# Imperfect nesting and the Peierls transition: an inverse problem in the margin

> *The sheets are nested by $\mathbf Q$ up to a warping $\varepsilon_0$.*

**Which part of the warping counts.** Let a model of TbTe$_3$ keep one pair of open, warped sheets from the $p_x$–$p_y$ bands. Energies are measured from the chemical potential, $x$ runs across the sheets, $y$ along them, and $b$ is the chain spacing. Near the two sheets

$$e(\mathbf k)=\hbar v(|k_x|-k_F)-2t\cos(bk_y)+\varepsilon_0\cos(2bk_y),$$

with $v$ constant along a sheet and $\varepsilon_0>0$. The vector $\mathbf Q=(2k_F,\pi/b)$ carries the left sheet to the right one. It reverses the sign of $\cos(bk_y)$ and of the linear term, and it leaves $\cos(2bk_y)$ alone. Hence

$$\eta\equiv\frac{e(\mathbf k)+e(\mathbf k+\mathbf Q)}2=\varepsilon_0\cos(2bk_y),\qquad \xi\equiv\frac{e(\mathbf k)-e(\mathbf k+\mathbf Q)}2 .$$

The first harmonic $t$ enters $\xi$ alone, so a strongly warped sheet can still nest perfectly. What spoils nesting is $\varepsilon_0$.

> *The warping and the order parameter can be read from data.*

**The readings.** The following values are made for this exercise and rounded as data are. Their standard errors are taken as independent.

| Reading | Value | Standard error |
|---|---|---|
| Onset temperature $T_c$ of the distortion | 366 K | 2 K |
| Vertical gap $G_v$, same $\mathbf k$, low-temperature limit | 141 meV | 2 meV |
| Indirect gap $G_i$, low-temperature limit | 39 meV | 3 meV |

Wanted are the zero-temperature order parameter $\Delta_0$, the warping $\varepsilon_0$, and the temperature $T_{c0}$ at which the same model would distort with $\varepsilon_0=0$. The first two readings fix them; the third is held back as a test.

> *Minimising the free energy gives the gap equation.*

**Where the thermal factor comes from.** A static distortion of wave vector $\mathbf Q$ couples $\mathbf k$ and $\mathbf k+\mathbf Q$ by a real amplitude $\Delta\ge0$. The two-by-two problem has energies $\eta\pm E$, with $E=\sqrt{\xi^2+\Delta^2}$. Let $n$ be the density of such pairs per unit $\xi$, spin included, constant for $|\xi|<W$ at each $k_y$. Write the elastic energy as $n\Delta^2/\lambda$, which defines $\lambda$, and let $\langle\cdot\rangle$ be the average over $k_y$. In mean field

$$\Omega=\frac{n\Delta^2}{\lambda}-nkT\int_{-W}^{W}\!d\xi\,\Big\langle\sum_\pm\ln\!\big(1+e^{-(\eta\pm E)/kT}\big)\Big\rangle .$$

With $f$ the Fermi function, differentiation gives

$$\frac{\partial\Omega}{\partial\Delta}=2n\Delta\left[\frac1\lambda-\int_0^W\!\frac{d\xi}{E}\,\big\langle f(\eta-E)-f(\eta+E)\big\rangle\right],$$

$$f(\eta-E)-f(\eta+E)=\frac{\sinh(E/kT)}{\cosh(E/kT)+\cosh(\eta/kT)} .$$

The chemical potential stays at zero: $\eta$ and $-\eta$ occur with equal weight, so the mean of $f(\eta+E)+f(\eta-E)$ is 1 at every temperature. Two premises hold from here on. The vector $\mathbf Q$ is fixed, and $W$ is much larger than $\varepsilon_0$, $\Delta$ and $kT$.

> *At $T=0$ the order parameter does not notice the warping as long as $\varepsilon_0<\Delta_0$.*

**Why there is no second solution.** At $T=0$ the thermal factor is 1 where $E>|\eta|$ and 0 where $E<|\eta|$. If $\Delta>\varepsilon_0$, it is 1 throughout, and the integral is $\ln(2W/\Delta)$, as without warping. Setting the bracket to zero defines $\Delta_0=2We^{-1/\lambda}$.

If $\Delta<\varepsilon_0$, the excluded region removes

$$A=\Big\langle\operatorname{arsinh}\frac{\sqrt{\eta^2-\Delta^2}}{\Delta}\Big\rangle_{|\eta|>\Delta},$$

where the average still divides by the full range of $k_y$. Put $\varphi=2bk_y$ and $s=\varepsilon_0\sin\varphi$. Then

$$\frac{\partial A}{\partial\varepsilon_0}=\frac{2}{\pi\varepsilon_0}\int_0^{\sqrt{\varepsilon_0^2-\Delta^2}}\frac{ds}{\sqrt{\varepsilon_0^2-\Delta^2-s^2}}=\frac1{\varepsilon_0}.$$

Since $A=0$ at $\varepsilon_0=\Delta$, it follows that $A=\ln(\varepsilon_0/\Delta)$. The slope of the energy is therefore

$$\frac{\partial\Omega}{\partial\Delta}=2n\Delta\times\begin{cases}\ln(\varepsilon_0/\Delta_0), & 0<\Delta<\varepsilon_0,\\ \ln(\Delta/\Delta_0), & \Delta>\varepsilon_0.\end{cases}$$

For $\varepsilon_0<\Delta_0$ the slope is negative up to $\Delta_0$ and positive beyond it: there is one minimum, at $\Delta_0$. For $\varepsilon_0>\Delta_0$ the slope is positive at every $\Delta>0$, and the distortion is gone.

> *The indirect gap is $2(\Delta_0-\varepsilon_0)$.*

**Two gaps, two positions on the sheet.** At fixed $\mathbf k$ the bands are $2E$ apart, so the smallest vertical gap is $G_v=2\Delta_0$. The lower band peaks at $\xi=0$, $\eta=\varepsilon_0$, with energy $\varepsilon_0-\Delta_0$. The upper band has its minimum at $\xi=0$, $\eta=-\varepsilon_0$, with energy $\Delta_0-\varepsilon_0$. The difference is

$$G_i=2(\Delta_0-\varepsilon_0).$$

Warping thus closes the indirect gap while the vertical gap stays put.

> *The transition temperature follows from a digamma function.*

**The subtraction, written out.** Take the transition to be continuous, so that $T_c$ is where the bracket vanishes at $\Delta\to0$. Define

$$J(T,\eta)=\int_0^W\frac{d\xi}{\xi}\,\frac{\sinh(\xi/kT)}{\cosh(\xi/kT)+\cosh(\eta/kT)} .$$

The conditions with and without warping are $\langle J(T_c,\eta)\rangle=1/\lambda=J(T_{c0},0)$. For $\eta=0$ the factor is $\tanh(\xi/2kT)$, and

$$J(T,0)=\ln\frac{2e^{\gamma}W}{\pi kT},$$

with $\gamma$ Euler's constant. Two consequences follow. First, $\Delta_0=\pi e^{-\gamma}kT_{c0}$. Second, $J(T_c,0)-J(T_{c0},0)=\ln(T_{c0}/T_c)$, so that

$$\ln\frac{T_{c0}}{T_c}=J(T_c,0)-\langle J(T_c,\eta)\rangle .$$

For the right side, the thermal factor is half the sum of $\tanh[(\xi+\eta)/2kT]$ and $\tanh[(\xi-\eta)/2kT]$. Expand each in partial fractions,

$$\tanh\frac{z}{2kT}=4kT\sum_{m\ge0}\frac{z}{\omega_m^2+z^2},\qquad \omega_m=2\pi kT\left(m+\tfrac12\right).$$

The integral over $\xi$ of each term, with its factor $1/\xi$, converges for $W\to\infty$ and gives $(\pi/2)\,\omega_m/(\omega_m^2+\eta^2)$. With $y=\eta/(2\pi kT_c)$,

$$J(T_c,0)-J(T_c,\eta)=\sum_{m\ge0}\left[\frac1{m+\frac12}-\frac{m+\frac12}{(m+\frac12)^2+y^2}\right]=\operatorname{Re}\psi\!\left(\tfrac12+iy\right)-\psi\!\left(\tfrac12\right).$$

Averaging over $k_y$ yields the result:

$$\ln\frac{T_{c0}}{T_c}=\Big\langle\operatorname{Re}\psi\Big(\frac12+\frac{i\varepsilon_0\cos(2bk_y)}{2\pi kT_c}\Big)\Big\rangle-\psi\!\left(\tfrac12\right)\equiv \Phi(u),\qquad u=\frac{\varepsilon_0}{2\pi kT_c}.$$

> *For small $\varepsilon_0$ the suppression is quadratic.*

**A sum that serves both limits.** The average over $k_y$ can be done term by term:

$$\Phi(u)=\sum_{m\ge0}\left[\frac1{m+\frac12}-\frac1{\sqrt{(m+\frac12)^2+u^2}}\right].$$

Because $(1+q)^{-1/2}\ge1-q/2$ for $q\ge0$, and $\sum_m(m+\frac12)^{-3}=7\zeta(3)$, one has $\Phi(u)\le\frac72\zeta(3)u^2$, with equality to leading order at small $u$. Thus

$$\frac{T_c-T_{c0}}{T_{c0}}\simeq-\frac{7\zeta(3)\,\varepsilon_0^2}{8\pi^2(kT_{c0})^2}.$$

At large $u$, $\operatorname{Re}\psi(\frac12+iy)\to\ln|y|$ and $\langle\ln|\cos\varphi|\rangle=-\ln2$ give $\Phi\to\ln(2u)+\gamma$. Inserted in the result, this means $\varepsilon_0\to\pi e^{-\gamma}kT_{c0}=\Delta_0$ as $T_c\to0$. The finite-temperature line ends where the zero-temperature distortion disappears.

> *The parameters follow by inversion.*

**From the readings to the model.** The vertical gap gives

$$\Delta_0=\frac{G_v}2,\qquad kT_{c0}=\frac{e^\gamma G_v}{2\pi},$$

that is, $\Delta_0=$ 70.5 meV and $T_{c0}=$ 464 K. The onset then gives $\Phi(u)=\ln(T_{c0}/T_c)=$ 0.237. Each term of $\Phi$ grows with $u>0$, so the root is unique: $u=$ 0.258. Finally

$$\varepsilon_0=2\pi kT_c\,u,$$

which is 51.2 meV. This lies below $\Delta_0$, as the use of $G_v=2\Delta_0$ requires.

The quadratic formula, solved in the form $\frac72\zeta(3)u^2=\ln(T_{c0}/T_c)$, would return 47.0 meV. By the inequality above it gives a lower bound on the warping.

The full inversion of $\Phi(u)$ is compared with the quadratic formula in a plot of the inferred $\varepsilon_0$ against $T_c$, with $G_v$ held at 141 meV. The two curves merge as $T_c$ approaches $T_{c0}$. Towards lower $T_c$ the full result rises to $\Delta_0$, while the quadratic one passes through a maximum and falls.

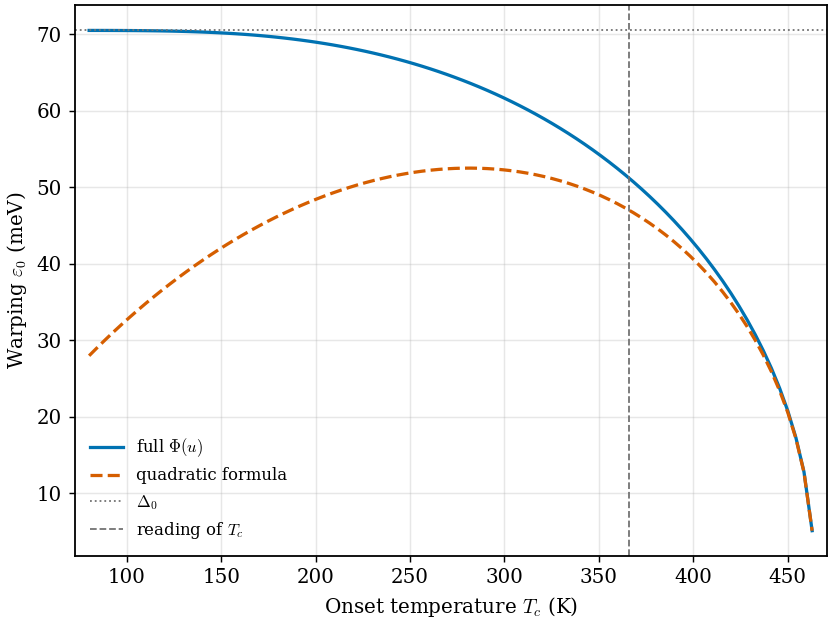

> *Errors in the data carry through to the parameters.*

**The amplification factor.** For small errors, the logarithm changes by $\delta G_v/G_v-\delta T_c/T_c$, and this equals $\Phi'(u)\,\delta u$. Together with $\delta\varepsilon_0/\varepsilon_0=\delta T_c/T_c+\delta u/u$,

$$\frac{\delta\varepsilon_0}{\varepsilon_0}=S\,\frac{\delta G_v}{G_v}-(S-1)\frac{\delta T_c}{T_c},\qquad \frac1S=u\Phi'(u)=\sum_{m\ge0}\frac{u^2}{[(m+\frac12)^2+u^2]^{3/2}} .$$

For the data, $S=$ 2.49. For $u\to0$, $S\to1/[7\zeta(3)u^2]$: a weak warping is poorly determined, because it shifts $T_c$ in second order. For $u\to\infty$, $S\to1$, and the error of $T_c$ drops out.

Adding the independent errors in quadrature gives:

- $\Delta_0=$ 70.5 ± 1.0 meV
- $T_{c0}=$ 464 ± 7 K
- $\varepsilon_0=$ 51.2 ± 1.9 meV

The linear step can be tested by solving again with $G_v$ raised by its full standard error. The warping then rises by 1.79 meV, against 1.81 meV from the linear formula; the two agree within a twentieth.

> *The third reading tests the model.*

**Do not add the parameter errors as if they were independent.** The predicted indirect gap is $G_v-2\varepsilon_0$, or 38.6 meV. Both $\Delta_0$ and $\varepsilon_0$ inherit the error of $G_v$, so the error must be traced back to the readings:

$$\delta(G_v-2\varepsilon_0)=\left(1-\frac{2\varepsilon_0S}{G_v}\right)\delta G_v+2\varepsilon_0(S-1)\frac{\delta T_c}{T_c}.$$

In quadrature this is 1.8 meV. Treating $\Delta_0$ and $\varepsilon_0$ as independent would give 4.2 meV, which is larger because it misses the partial cancellation in the first bracket.

The reading held back is 39 ± 3 meV. It differs from the prediction by 0.4 meV, less than the combined standard error of 3.5 meV. The three readings are therefore consistent with one order parameter and one warping. The inferred values describe the model with these made-up readings, and they rest on mean field, a constant $v$, a fixed $\mathbf Q$ and a wide band.